# Far-apart charge clouds and the bound on their energy

Two model Gaussian clouds, each holding one electron, have their centres a distance $L$ apart. Their Hartree energy $E_H$ is the classical Coulomb energy of the total density $\rho$, including the repulsion of each cloud with itself. It can never exceed

$$C_H\,\|\rho\|_{6/5}^2=C_H\left(\int\rho^{6/5}\,dx\right)^{5/3},$$

where $C_H$ is the smallest constant that works for every density. All curves are evaluated from the Gaussian densities.

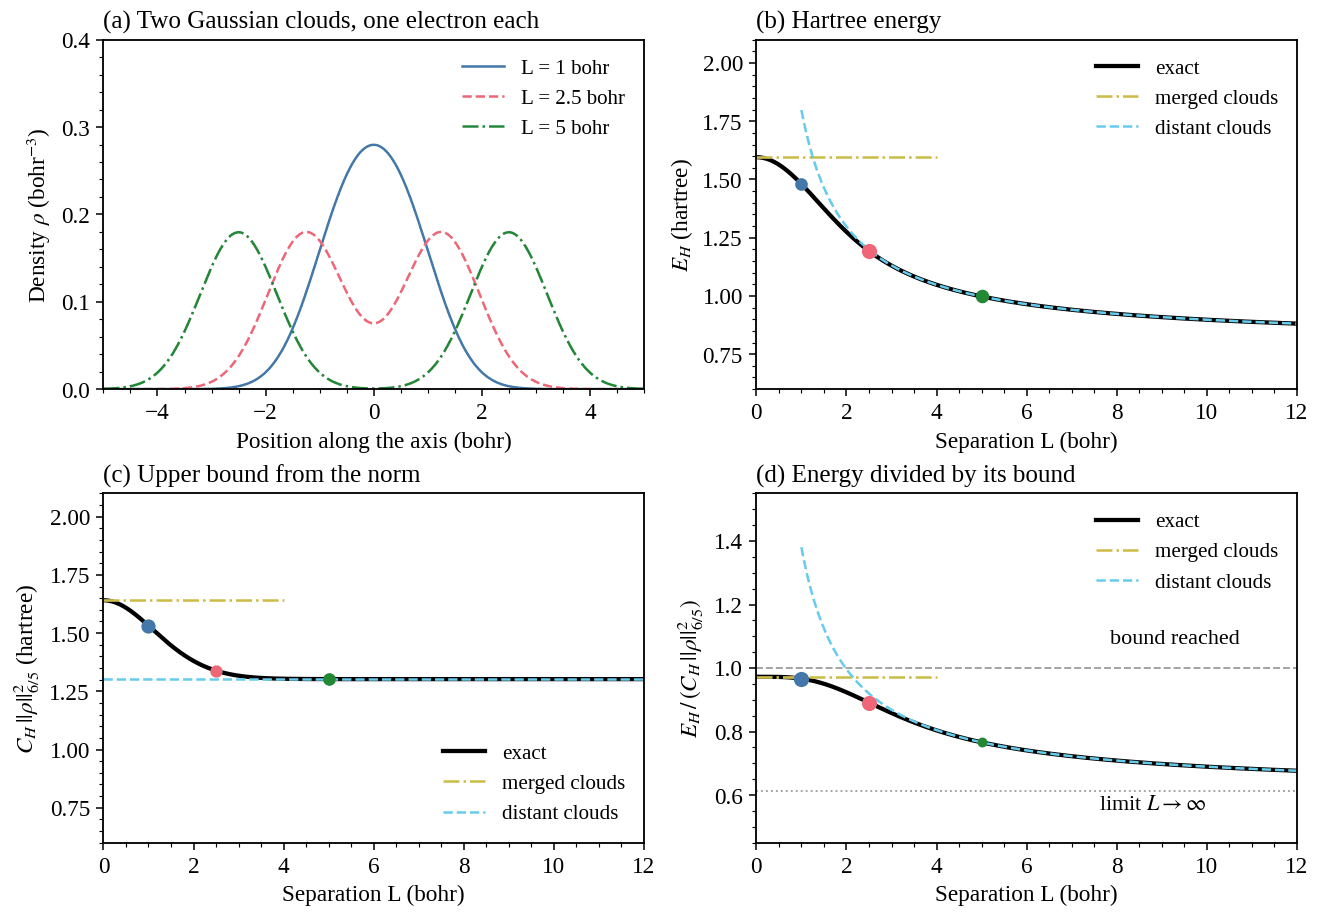

## Exercise

1. Use the green marker in (b) to find the energy left at $L\to\infty$. What sustains it?
2. Compare how the black curves in (b) and (c) approach their limits. Explain the difference with the help of (a).
3. Take the ratio at the left end of the black curve in (d). From it, derive the height of the dotted line, then the limiting ratio for eight such clouds when all their separations go to infinity. What happens to this limiting ratio as the number of clouds grows?

## Solution

**1.** At the green marker the exact curve lies on the "distant clouds" curve, so the two clouds repel like point charges, with energy $1/L=1/5=0.20$ hartree. The marker stands at about 1.00 hartree, which leaves

$$1.00-0.20=0.80\ \text{hartree}.$$

This is the self-repulsion of two clouds, 0.40 hartree each. Moving a cloud does not change its shape, so this part survives any separation.

**2.** The curve in (c) is flat to the eye by the green marker, while the one in (b) is still falling at the right edge. The integral of $\rho^{6/5}$ adds up contributions point by point, so it responds to separation only while the clouds overlap. In (a), follow the density at position 0 from the salmon curve to the green one: the overlap is almost gone. The Coulomb energy instead couples pairs of points, and its $1/L$ tail needs no overlap.

**3.** At $L=0$ the clouds coincide, giving one cloud of doubled density. Doubling $\rho$ multiplies both the energy and the bound by four, so the left end of (d), about 0.97, is also the ratio for a single cloud.

Fix the number of clouds $M$ and send all separations to infinity. The repulsion between clouds vanishes and the self-energies add, giving a factor $M$. The integral of $\rho^{6/5}$ also grows by $M$, but its power $5/3$ makes the bound grow by $M^{5/3}$. Hence

$$\text{limiting ratio}\approx 0.97\,\frac{M}{M^{5/3}}=0.97\,M^{-2/3}.$$

For $M=2$ the factor is $2^{-2/3}\approx0.63$, and the product can be checked against the dotted line. For $M=8$ it is $1/4$, so the ratio is about 0.24.

Separating two clouds therefore leaves a finite ratio, because both self-energies remain. As $M$ grows, with the clouds spread out afresh for each $M$ until only self-energies count, the ratio tends to zero: the energy grows as $M$, the bound as $M^{5/3}$. The bound charges for a repulsion between the clouds that distance has removed, since the norm does not register how far apart they are.